ERROR VERSUS NUMBER OF FUNCTIONS AND COMPUTING TIME

Student: You claim that each further digit of a CCSD correlation energy costs ten times the functions and ten thousand times the time. Both numbers look too round. What goes in?

Lecturer: Four premises, with N₂ at a fixed geometry as the system.

(P1) Basis. Each atom carries a correlation-consistent set of cardinal number X = 2, 3, 4, ... It has X+1 functions of s type, X of p type, and so on down to one function with angular momentum l = X. Each comes with its 2·l+1 components, and the pattern continues to all X.

(P2) Energy. Let δ(X) be the CCSD valence correlation energy in set X minus its limit for X → ∞. The Hartree–Fock energy is treated separately and is not part of δ. The functions are grouped into shells n = 1, 2, 3, ..., where shell n holds l = 0, ..., n−1 once each. Each spatial function of shell n, counted once for the pair of equivalent atoms, lowers the energy by e(n), and n⁶e(n) → A as n → ∞, with A > 0.

(P3) Work. The number of electrons, the number of iterations and the time per multiplication stay fixed as X grows. The two-electron integrals over atomic functions are on hand, and T is the time for everything after them.

(P4) A "digit" means a tenfold smaller δ.

Student: P2 is where the physics sits, then.

Lecturer: Yes. It is the inverse-sixth-power law of the principal expansion, taken here as a premise. What follows is counting and summation.

Student: Count first. Why should shells have anything to do with the sets in P1?

Lecturer: Angular momentum l occurs in shell n if n ≥ l+1. In shells 1 to X+1 it therefore occurs X+1−l times, which is the pattern of P1. Set X is the same as complete shells up to n = X+1. Shell n has

Σ (2·l+1) over l = 0, ..., n−1, which is n² functions.

So the number per atom is

N = 1² + 2² + ... + (X+1)² = (X+1)(X+2)(2X+3)/6.

With y = X + 3/2 we have (X+1)(X+2) = y² − 1/4 and 2X+3 = 2y, hence

N = y(y² − 1/4)/3.

Thus N/y³ → 1/3, and since y/X → 1, also N/X³ → 1/3.

Student: Now the error. A single function gives n⁻⁶, so I would expect the error to go as X⁻⁶ or X⁻⁵.

Lecturer: That forgets how many functions a shell has. Shell n contributes n²e(n), which behaves as A/n⁴. The missing shells start at n = X+2, so

δ(X) = Σ n²e(n) over n ≥ X+2.

Define S(X) = Σ 1/n⁴ over n ≥ X+2. I claim that δ/(A S) → 1.

Student: P2 gives e(n) in the limit alone. Can you sum a limit?

Lecturer: Here, yes. Choose any ε > 0. Beyond some n, the value of e(n) lies between (1−ε)A/n⁶ and (1+ε)A/n⁶. Multiply by n² and sum: for large X, δ lies between (1−ε)A S and (1+ε)A S. As ε is arbitrary, the claim follows.

Student: And S itself?

Lecturer: We squeeze it between two integrals. For the upper bound, integrate over a unit interval centred on n:

∫ x⁻⁴ dx from n−1/2 to n+1/2
= [(n−1/2)⁻³ − (n+1/2)⁻³]/3
= (n² + 1/12)/(n² − 1/4)³.

The numerator exceeds n² and the denominator is below n⁶, so the integral exceeds 1/n⁴. Summing from n = X+2 joins the intervals into one, which begins at X+3/2 = y:

S < ∫ x⁻⁴ dx from y to ∞ = 1/(3y³).

For the lower bound, x⁻⁴ decreases, so 1/n⁴ exceeds its integral from n to n+1. Summing gives

S > 1/(3(X+2)³) = 1/(3(y+1/2)³).

Multiply both bounds by y³ and let y grow. Both tend to 1/3, so y³S → 1/3 and

y³δ → A/3.

That is the X⁻³ law, since y/X → 1. Combine it with the count:

N δ = (N/y³)(y³δ) → (1/3)(A/3) = A/9.

The error falls as 1/N.

Student: Fine for functions. But CCSD is a sixth-power method. Where does your fourth power come from?

Lecturer: From what is held fixed. Let o be the number of correlated occupied orbitals, v the number of virtual ones, and M the number of functions for the molecule, which is twice N. The costliest contraction is the ladder term

Σ ⟨ab|cd⟩ τ(ij,cd) over c and d,

where τ collects the double amplitudes and the products of singles. It has two occupied labels and four virtual ones, so it takes of order o²v⁴ multiplications. If the molecule grows, o and v grow together and the power is six. Here o is fixed and v differs from M by a constant, so the power is four.

Student: I object. To have ⟨ab|cd⟩ you must transform the integrals from atomic functions to orbitals. One quarter of that transformation makes of order M⁴ numbers, each a sum over M terms. That is M⁵, and it beats your M⁴.

Lecturer: It would, so we do not form ⟨ab|cd⟩. Expand the labels c and d of τ in atomic functions instead, at a cost of order o²M³. Contract with the atomic integrals: o² pairs, M² free labels and M² summed labels give o²M⁴. Then project the result back onto a and b, again at order o²M³. By linearity the outcome is the same.

Student: Other terms need transformed integrals too.

Lecturer: Those integrals have at least one occupied label. Transform that label first: oM³ results, each a sum over M terms, cost oM⁴. Every later quarter costs at most the same order, because one label now runs over o values. In the factorised CCSD equations, all contractions other than the ladder run over at most three virtual labels, so at fixed o they grow no faster than M³. Altogether

T/M⁴ → K,

where K > 0 depends on o, the iteration count and the time per multiplication, but not on X.

Student: So the premise about the algorithm matters.

Lecturer: It does. With a full transformation at order M⁵, the fourth power below would not follow. Now eliminate M. Since M is twice N,

M δ → (2/9)·A,

and T^(1/4)/M → K^(1/4). The product gives

T^(1/4) δ → (2/9)·A·K^(1/4),

that is, δ falls as T^(−1/4).

Student: Then a digit is a factor of ten in M and of ten thousand in T. But X is an integer. You cannot order a tenfold reduction.

Lecturer: Take the smallest X′ with δ(X′) ≤ δ(X)/10, so that δ(X′−1) > δ(X)/10. Write y′ = X′ + 3/2. With y³δ → A/3, the first condition says that (y′/y)³ is at least 10 in the limit, and the second that ((y′−1)/y)³ is at most 10 in the limit. Since 1/y → 0, both force

y′/y → 10^(1/3), M′/M → 10, T′/T → 10⁴.

Those are the round numbers, and they are limits for large X.

Student: Show me a finite case, then.

Lecturer: Take CCSD on N₂ with a model in which e(n) = A/n⁶ for all n ≥ 6 and T = K M⁴. Two parameters are assumed: an error of 500 meV and a time of 60 s, both at X = 4. The sum of 1/n⁴ over all n ≥ 1 is ζ(4), where ζ is the Riemann zeta function, so

S(X) = ζ(4) − Σ 1/n⁴ over n = 1, ..., X+1.

This gives S(4) = 0.001971 and A = δ(4)/S(4) = 254 eV. The set X = 4 has M = 110 functions.

We want one more digit, an error of 50 meV. The limiting rule asks for 1100 functions and 6.00 × 10⁵ s. Whole sets give, from δ = A S(X) and T = T(4)(M/M(4))⁴:

X = 4: M = 110, δ = 500 meV, T = 60 s
X = 10: M = 1012, δ = 55.4 meV, T = 4.30 × 10⁵ s
X = 11: M = 1300, δ = 43.1 meV, T = 1.17 × 10⁶ s

Student: X = 10 just misses the target, and X = 11 overshoots it.

Lecturer: And the rule's function count lies between theirs. From X = 4 to X = 11 the functions grow by a factor of 11.8, the time by 1.95 × 10⁴, and the error shrinks by 11.6. The effective exponent is

ln[δ(11)/δ(4)] / ln[T(11)/T(4)] = −0.248,

against −1/4 in the limit. In this model of N₂, the next digit turns a run of 60 s into one of 1.17 × 10⁶ s.

The whole sets from X = 4 to X = 11 lie close to the limiting line of slope −1/4 drawn through X = 4, and the target of 50 meV falls between the last two. Plotted is the error δ against the time T in this model, both on logarithmic scales, with δ(4) = 500 meV and T(4) = 60 s held fixed.

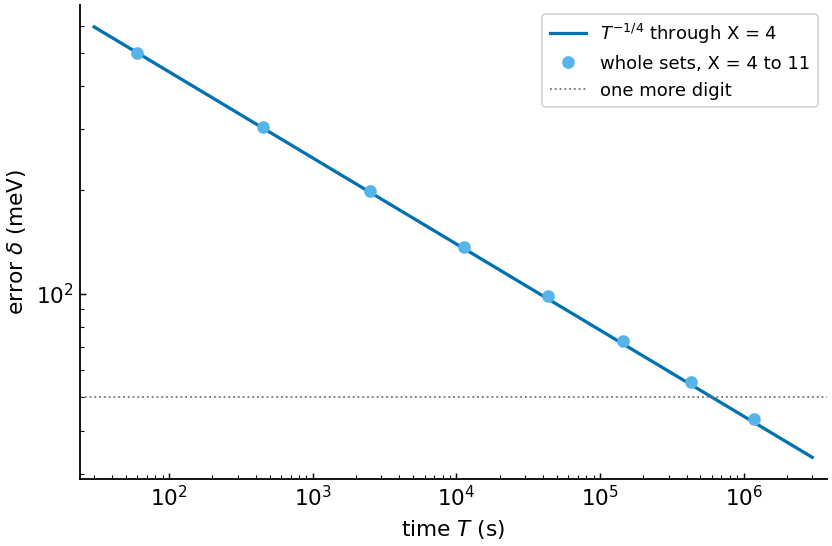

